# Nickel anode at fixed voltage: how does the current die away while oxide spreads sideways?

**Question.** I have a nickel anode in a plating bath that is starved of chloride. An insulating nickel oxide film spreads sideways over the metal, and the cell runs at fixed voltage. Suppose that each coulomb covers the same fraction $a$ of the anode area. The current passes through the bath, with resistance $R_0$, and then through the openings left in the film. If the openings have resistance $R_p$ when the whole anode is bare, I would write $R_p/f$ when a fraction $f$ is open.

My first guess was that $f$ decays exponentially, because less open area means less current and so slower covering. But with a large $R_0$ the current should hardly notice the film at first. What is the actual law for $f(t)$, and when does the current collapse?

---

**Answer.** The open fraction obeys

$$R_0(1-f)+R_p\ln\frac1f=aUt ,\qquad I=\frac{U}{R_0+R_p/f}.$$

The first term is a linear decline governed by the bath. The second is an exponential decline governed by the openings. Your guess is the case $R_0=0$. The derivation below starts from the premises and ends with a worked anode.

## Premises and conventions

Time starts at $t=0$ with bare metal, so $f(0)=1$. Anodic current $I$ is positive, and $Q(t)=\int_0^t I\,dt'$ is the charge passed.

1. **Lateral growth.** The film has a fixed thickness $\delta$ and grows by extending its edges. Covered metal passes no current.
2. **Fixed charge share.** A constant fraction $\eta$ of the charge forms oxide. The rest drives other anodic reactions, which leave the total anode area $A$ unchanged.
3. **No reopening.** Chloride starvation enters the model as the statement that nothing removes the film once it has formed.
4. **Fixed driving voltage.** $U$ is the applied cell voltage minus the electrode potential differences, which are taken to be independent of current. It is constant and drops entirely across the bath and the openings.
5. **Ohmic path.** The bath resistance $R_0$ does not depend on $f$. Each open patch carries current normal to the surface through an area-specific resistance $r$, and all patches share the same two end potentials.
6. **Many patches.** $f$ is treated as a continuous, differentiable function of time.

## Step 1: from charge to covered area

Nickel in NiO has given up two electrons per atom:

$$\mathrm{Ni+H_2O\rightarrow NiO+2H^++2e^-}.$$

A charge $dQ$ puts $\eta\,dQ$ into this reaction and so makes $\eta\,dQ/(2F)$ moles of oxide, where $F$ is the Faraday constant. With molar volume $V_m$, the new oxide has volume $\eta V_m\,dQ/(2F)$. Its thickness is $\delta$, so it covers the area

$$dA_{\rm film}=\frac{\eta V_m}{2F\delta}\,dQ .$$

The open fraction is $f=1-A_{\rm film}/A$. Therefore

$$df=-a\,dQ,\qquad a=\frac{\eta V_m}{2F\delta A}. \tag{1}$$

The constant $a$ has the unit of inverse charge. Since $dQ=I\,dt$,

$$\frac{df}{dt}=-aI. \tag{2}$$

Integrating (1) from the bare state also gives $f=1-aQ$. The charge that would close the anode completely is $1/a$.

## Step 2: from open area to current

Let the open patches have areas $A_k$, with $\sum_k A_k=fA$. A patch has conductance $A_k/r$. The patches are in parallel, so their conductances add:

$$\sum_k\frac{A_k}{r}=\frac{fA}{r}=\frac{f}{R_p},\qquad R_p=\frac rA .$$

The openings together have resistance $R_p/f$, as you wrote. This is in series with the bath, and Ohm's law gives

$$I=\frac{U}{R_0+R_p/f}=\frac{Uf}{R_0f+R_p}. \tag{3}$$

## Step 3: the differential equation and its integral

Putting (3) into (2) gives

$$\frac{df}{dt}=-\frac{aU}{R_0+R_p/f}. \tag{4}$$

The right side depends on $f$ alone, so the variables separate:

$$\left(R_0+\frac{R_p}{f}\right)df=-aU\,dt .$$

Integrate from the start, where $f=1$, to time $t$:

$$\int_1^{f}\left(R_0+\frac{R_p}{x}\right)dx=R_0(f-1)+R_p\ln f=-aUt .$$

Changing the sign of both sides gives the time law:

$$\boxed{R_0(1-f)+R_p\ln\frac1f=aUt} \tag{5}$$

For $R_p>0$ this fixes $f$ uniquely. The left side has derivative $-(R_0+R_p/f)<0$ with respect to $f$. It is zero at $f=1$ and grows without bound as $f\to0$. Each time $t\ge0$ therefore belongs to one value of $f$ between 0 and 1, and complete closure takes infinite time, although the charge needed for it is finite.

If the anode starts with an open fraction $f_0$ instead, the lower limit of the integral changes and the law becomes

$$R_0(f_0-f)+R_p\ln\frac{f_0}{f}=aUt .$$

## Step 4: solving for the open fraction

Two dimensionless quantities shorten the algebra:

$$\rho=\frac{R_0}{R_p},\qquad \tau=\frac{aUt}{R_p}.$$

Dividing (5) by $R_p$ and rearranging gives

$$\rho f+\ln f=\rho-\tau .$$

Take the exponential of both sides and multiply by $\rho$:

$$(\rho f)\,e^{\rho f}=\rho\,e^{\rho-\tau}.$$

The Lambert function $W$ is defined by $W(y)e^{W(y)}=y$. For $\rho>0$ the argument is positive, so the real solution is the principal branch:

$$f(t)=\frac1\rho\,W\!\left(\rho\,e^{\rho-\tau}\right). \tag{6}$$

At $\tau=0$ the argument is $\rho e^\rho$, whose Lambert function is $\rho$. This returns $f=1$, as required.

## Step 5: why it is not a plain exponential

Equation (4) can be written as a relative closing rate:

$$-\frac{d\ln f}{dt}=\frac{aU}{R_0f+R_p}. \tag{7}$$

An exponential needs a rate that does not depend on $f$. That happens if and only if $R_0=0$, and then $f=e^{-aUt/R_p}$. For $R_0>0$ the relative rate rises as the film spreads, because the current is squeezed into the remaining openings. The current density on open metal is

$$j_{\rm open}=\frac{I}{fA}=\frac{U}{A(R_0f+R_p)} .$$

It rises from $U/[A(R_0+R_p)]$ towards $U/(AR_p)$, a factor of $1+\rho$.

**Early times.** Let $I_0=U/(R_0+R_p)$ be the initial current. Equation (2) gives the initial slope $-aI_0$. Differentiating (4) once more gives the next term:

$$f=1-aI_0t+\frac{a^2U^2R_p}{2(R_0+R_p)^3}\,t^2+\dots$$

**Late times.** Equation (5) can be rearranged without approximation to

$$f=e^{\rho-\tau}\,e^{-\rho f}.$$

As $f\to0$ the last factor tends to 1. Returning to the original quantities,

$$f\to\exp\!\left[-\frac{aU}{R_p}\left(t-\frac{R_0}{aU}\right)\right].$$

The tail is an exponential with time constant $R_p/(aU)$, delayed by $R_0/(aU)$. The bath resistance sets the delay and the openings set the decay.

**Vanishing pore resistance.** If $R_p\to0$ at a fixed $f>0$, equation (5) becomes $f=1-aUt/R_0$. The current then stays at $U/R_0$ while the film closes at a constant rate.

## Step 6: when the current collapses

**Half the initial current.** Setting $I=I_0/2$ in (3) means doubling the total resistance:

$$R_0+\frac{R_p}{f}=2(R_0+R_p)\quad\Rightarrow\quad f_{1/2}=\frac{R_p}{R_0+2R_p}.$$

The covered fraction is then $1-f_{1/2}=(R_0+R_p)/(R_0+2R_p)$. Inserting both in (5) gives

$$t_{1/2}=\frac{1}{aU}\left[\frac{R_0(R_0+R_p)}{R_0+2R_p}+R_p\ln\frac{R_0+2R_p}{R_p}\right]. \tag{8}$$

**Steepest fall.** By the chain rule, $dI/dt=(dI/df)(df/dt)$. From (3), $dI/df=UR_p/(R_0f+R_p)^2$. With (4) this gives

$$-\frac{dI}{dt}=\frac{aU^2R_p\,f}{(R_0f+R_p)^3}.$$

The logarithmic derivative of the right side with respect to $f$ is

$$\frac1f-\frac{3R_0}{R_0f+R_p}=\frac{R_p-2R_0f}{f(R_0f+R_p)} .$$

It is positive below $f_*=R_p/(2R_0)$ and negative above, so the fall is steepest at $f_*$. This point lies inside the process if $R_0>R_p/2$. There $R_p/f_*=2R_0$, and hence

$$I_*=\frac{U}{3R_0},\qquad t_*=\frac{1}{aU}\left[R_0-\frac{R_p}{2}+R_p\ln\frac{2R_0}{R_p}\right]. \tag{9}$$

The current at the steepest point does not contain $R_p$ or $a$. If $R_0\le R_p/2$, then $f_*\ge1$ and the fall is steepest at $t=0$.

## Numerical illustration: a model nickel anode

Take an anode of area 100 cm² at a driving voltage of 2 V. The other inputs are assumed model parameters:

- bath resistance $R_0$ = 0.4 Ω
- area-specific resistance of the openings $r$ = 5 Ω cm²
- film thickness $\delta$ = 3 nm
- molar volume of the oxide $V_m$ = 11 cm³/mol
- oxide-forming share of the charge $\eta$ = 0.001

The times and currents below belong to this model anode.

**Constants.** The openings have $R_p=r/A$ = 0.0500 Ω on bare metal, so $\rho$ = 8. Equation (1) gives a closing charge $1/a$ = 526 C. The product $aU$ is 0.00380 Ω/s, since a volt per coulomb is an ohm per second. The initial current is 4.44 A.

**Time to half current.** The open fraction at that point is $f_{1/2}$ = 0.100. The two terms of the time law are

- bath term: $R_0(1-f_{1/2})$ = 0.360 Ω
- pore term: $R_p\ln(1/f_{1/2})$ = 0.115 Ω

Dividing their sum by $aU$ gives

$$t_{1/2}=\frac{R_0(1-f_{1/2})+R_p\ln(1/f_{1/2})}{aU},$$

which is **125 s**. The same law and equation (3) give the whole course:

| Stage | Open fraction | Time (s) | Charge passed (C) | Current (A) |
|---|---|---|---|---|
| Bare metal | 1 | 0 | 0 | 4.44 |
| Half the area covered | 1/2 | 61.7 | 263 | 4 |
| Half the initial current | 0.100 | 125 | 474 | 2.22 |
| Steepest fall | 0.0625 | 135 | 493 | 1.67 |
| One hundredth open | 1/100 | 165 | 521 | 0.370 |

When half the metal is covered, the current is still 90 percent of its initial value. The bath resistance hides the film at that stage. The late exponential has a time constant of 13.2 s and a delay of 105 s. Meanwhile the current density on open metal climbs from 44.4 mA/cm² towards 400 mA/cm², and the premise of a constant $\eta$ is used over that whole range.

How long does the current hold up while the open area shrinks? The plot shows $f$ and $I/I_0$ against time for the model anode, with $U$ = 2 V, $R_0$ = 0.4 Ω, $R_p$ = 0.0500 Ω and $1/a$ = 526 C held fixed. The open fraction falls almost linearly from the start, whereas the current declines only slowly at first and then drops steeply around the marked half-current time $t_{1/2}$.

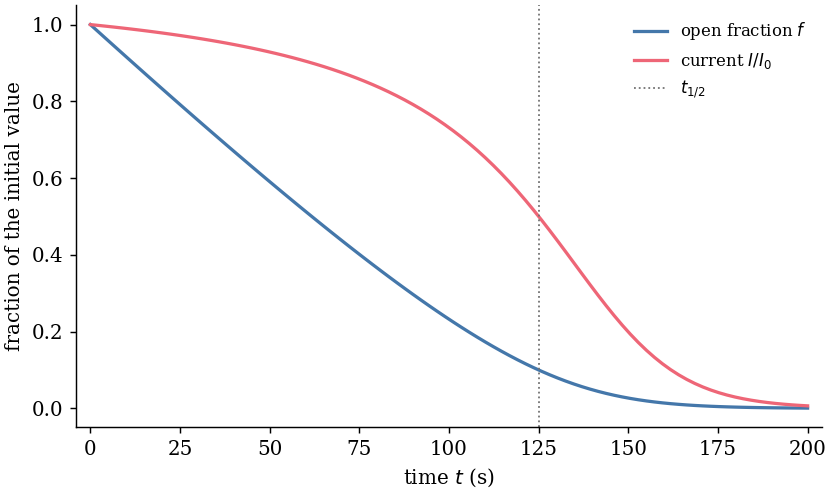

